Ion-energy spread and the apparent threshold in photon-assisted silicon etching

Summary

A straight-line plot of etch rate against the square root of ion energy gives an apparent threshold below the true one when photons supply a constant background rate. This result assumes that all ions arrive with the same energy. If their energies are spread about a mean, two things change. The extrapolated threshold moves up by an amount of second order in the spread, and the flat rate below threshold acquires a foot of first order in the spread. This page derives both corrections and evaluates them for a model of silicon etching in a Br₂/Ar plasma. The thresholds, rates and spreads used are assumed model parameters.

1. The result with ions of one energy

Conventions:
• R is the total etch rate, as removed depth per time.
• R_ph is the photon-assisted rate. It is taken as independent of ion energy and adds to the ion-driven rate.
• Γ is the ion flux and A the yield coefficient. Both are held constant, and C = AΓ.
• E is the ion energy at the surface and E_th is the true threshold.

The model is

R = R_ph + C(√E − √E_th) for E > E_th,
R = R_ph for E ≤ E_th.

Extend the upper branch as a straight line in √E until R = 0. Its intercept is

√E_app = √E_th − R_ph/C.

This defines a positive apparent energy if R_ph < C√E_th. At E_app itself the model rate is R_ph, because E_app lies below E_th. The zero belongs to the extrapolated line.

For the model system, assume E_th = 25 eV, R_ph = 0.4 nm/s and C = 0.5 nm/s per √eV. Then R_ph/C = 0.800 √eV and E_app = 17.6 eV. The photon background has lowered the apparent threshold by 7.36 eV.

2. Where the assumption enters

The horizontal axis of the plot needs one energy per data point. With a spread of energies, take that energy to be the mean Ē. Each ion still contributes according to its own energy, so the ion-driven rate is an average over ions:

R = R_ph + C⟨(√E − √E_th)₊⟩.

The subscript + means that a negative value is replaced by zero. The single-energy result follows if this average is replaced by (√Ē − √E_th)₊. That replacement contains two separate steps:
• Above threshold, ⟨√E⟩ is replaced by √Ē.
• Near threshold, ions on the far side of E_th are treated as if they were on the same side as the mean.

The first step affects the extrapolated intercept. The second affects the rate measured with nominally sub-threshold ions.

For a definite distribution, let a residual sheath modulation give

E = Ē + w cos φ,

with the phase φ uniformly distributed over the arriving ions. Here w is the half-width of the energy distribution. Its variance is σ² = w²/2. The bias changes Ē and leaves w fixed, except in section 5.

3. Correction to the extrapolated threshold

Suppose that every ion is above threshold, so Ē − w > E_th. Expand √E about Ē:

√E = √Ē + (E − Ē)/(2√Ē) − (E − Ē)²/(8Ē^(3/2)) + …

The linear term averages to zero. The first correction is therefore

⟨√E⟩ ≈ √Ē − σ²/(8Ē^(3/2)) = √Ē − w²/(16Ē^(3/2)).

Write s = √Ē, s_th = √E_th and s₀ = s_th − R_ph/C. Here s₀ is the intercept for ions of one energy. Also set ε = w²/16. The plotted rate becomes

R(s) = C(s − s₀ − ε/s³).

The data now lie below the old line, and the deficit is larger at low energy. A line drawn through them is steeper.

Take two points s₁ < s₂. Linear interpolation of the deficit, continued to s₀, gives the vertical displacement of the line there. Dividing by the unperturbed slope C gives the first-order displacement of the intercept:

Δ = ε[(s₂ − s₀)/s₁³ − (s₁ − s₀)/s₂³]/(s₂ − s₁).

Since s₂ > s₁ > s₀, the first term in the bracket exceeds the second. Thus Δ is positive, and the corrected result is

√E_app ≈ √E_th − R_ph/C + Δ.

The energy spread shifts the intercept in the opposite direction to the photon background. In energy, the displacement is 2s₀Δ to first order.

If the two points approach a common value s, the expression becomes

Δ = ε(4s − 3s₀)/s⁴.

Its derivative with respect to s is −12ε(s − s₀)/s⁵, which is negative for s > s₀. Measuring at higher mean energies therefore reduces this correction when w is fixed.

Size in the model

Assume w = 10 eV and take data at mean energies of 50 eV and 150 eV. The lowest ion energy in the first data point is 40 eV, above the assumed threshold, so the derivation applies to both points.

The formula gives Δ = 0.0256 √eV. This is 3.2 % of the photon shift R_ph/C. The apparent threshold rises by 0.215 eV.

Averaging √E numerically over the full distribution, without the expansion, gives an intercept displacement of 0.0258 √eV. The first-order formula thus gives both the sign and the size of the correction for these points.

4. Correction below the threshold

Now let the mean energy lie below E_th. Ions of one energy would give R = R_ph. With a spread, the ions at the top of the distribution can still exceed the threshold. This happens when

Ē + w > E_th.

Define the energy deficit d = E_th − Ē, with 0 ≤ d < w. An ion is above threshold when cos φ > d/w, hence when |φ| < φ₀ with φ₀ = arccos(d/w).

Close to threshold, use

√E − √E_th ≈ (E − E_th)/(2√E_th).

For the contributing ions, E − E_th = w cos φ − d. The mean positive excess energy is

(1/π)∫₀^φ₀ (w cos φ − d) dφ = [√(w² − d²) − d arccos(d/w)]/π.

The additional etch rate is therefore

ΔR ≈ C[√(w² − d²) − d arccos(d/w)]/(2π√E_th).

The square root is concave, so its tangent at E_th lies above it. The formula consequently overestimates the full average within this model.

Size in the model

Consider ions with a mean energy of 20 eV, which is nominally sub-threshold. The highest ion energy is 30 eV, so part of the distribution is above E_th. The fraction of ions above threshold is φ₀/π, or 33.3 %.

The formula gives ΔR = 0.0545 nm/s. The numerical average with the full square root gives 0.0525 nm/s. The latter is 13 % of R_ph.

The total rate at this mean energy is thus 0.453 nm/s instead of 0.4 nm/s. If the whole rate is assigned to photons, R_ph is overestimated by that percentage.

Why this correction is larger

At a fixed ratio d/w, the foot in the rate is proportional to w. The change in the intercept is proportional to w². The threshold has a kink, and averaging over a kink gives a first-order effect. Above threshold the yield curve is smooth, the linear term cancels, and its curvature gives a second-order effect.

At Ē = E_th, for example, d = 0 and

ΔR ≈ Cw/(2π√E_th).

Halving w halves this foot. It divides the intercept correction Δ by four.

The total etch rate R, averaged with the full square root, is plotted against the mean energy Ē for ions of one energy and for half-widths w of 5 eV and 10 eV, with E_th = 25 eV, R_ph = 0.4 nm/s and C = 0.5 nm/s per √eV held fixed. The spread rounds the kink at E_th into a foot that starts at Ē = E_th − w and is higher for the larger w. Well above threshold the three curves nearly coincide.

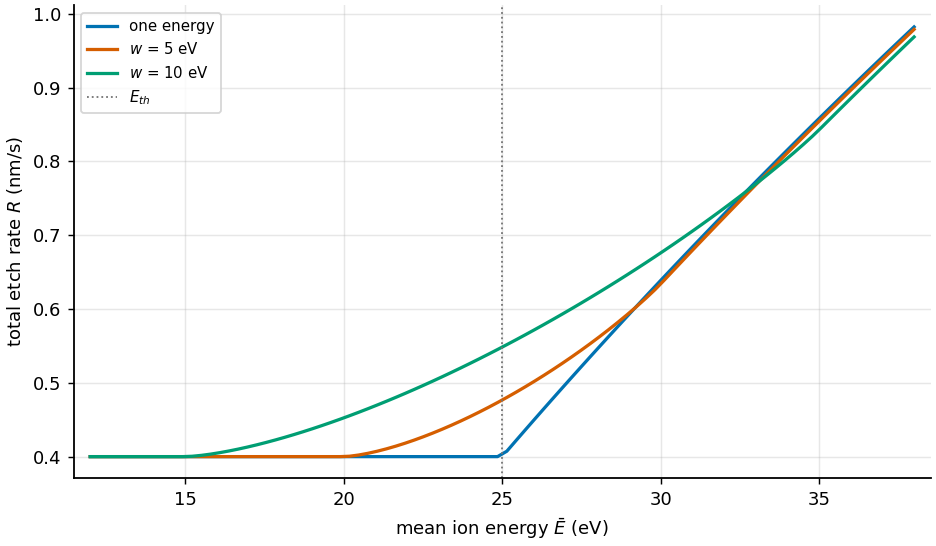

5. When the spread grows with the bias

A different bias waveform may be modelled by w = qĒ, with a constant q between 0 and 1. If all ions remain above threshold, then

⟨√E⟩ = κ√Ē, κ = (1/π)∫₀^π √(1 + q cos φ) dφ.

The rate is now

R = R_ph + C(κ√Ē − √E_th).

This is still a straight line in √Ē. Its intercept is

√E_app = (√E_th − R_ph/C)/κ.

For small q, κ ≈ 1 − q²/16, so E_app is multiplied by approximately 1 + q²/8.

With an assumed q = 0.4, this first-order factor raises the model's apparent threshold by 0.353 eV. At the lower data point, the lowest ion energy is 30 eV, so the condition for using this branch is met.

A straight plot therefore does not prove that the ions have one energy. A proportional spread preserves the straight line while changing its slope and intercept.

6. Two estimates of the photon rate

Return to fixed w. There are two ways to estimate R_ph from the data, and the spread biases them in opposite directions.

Method A: read the fitted line at √E_th

This method requires an independently known E_th. For ions of one energy, the line has the value R_ph there. With a spread, its value is lower by

Cε[(s₂ − s_th)/s₁³ − (s₁ − s_th)/s₂³]/(s₂ − s₁).

In the model this deficit is 0.0117 nm/s, or 2.9 % of R_ph.

Method B: measure the rate with a sub-threshold mean energy

The foot adds to the photon rate, so this estimate is too high whenever Ē + w > E_th. At the chosen mean energy, its error is larger than that of method A.

Method B has a direct remedy within the model: lower the mean energy until

Ē + w ≤ E_th.

For the assumed spread this requires Ē ≤ 15 eV. No ion then exceeds the threshold, the additional rate vanishes, and R = R_ph. Reducing w to d at the original mean energy has the same effect.

7. Procedure for a data set

1. Determine Ē and w for each bias setting.
2. For the extrapolation, keep points with Ē − w > E_th.
3. If w is fixed, plot R against √Ē − w²/(16Ē^(3/2)). This restores the straight line to the order derived here, with intercept √E_th − R_ph/C.
4. For a direct measurement of R_ph, choose Ē + w ≤ E_th.

Steps 2 and 4 need an estimate of E_th. Once R_ph is known from step 4 and C from the slope in step 3, the intercept gives

√E_th = √E_app + R_ph/C.

Use this value to check the selections in steps 2 and 4, and repeat the fit if a point falls outside its condition.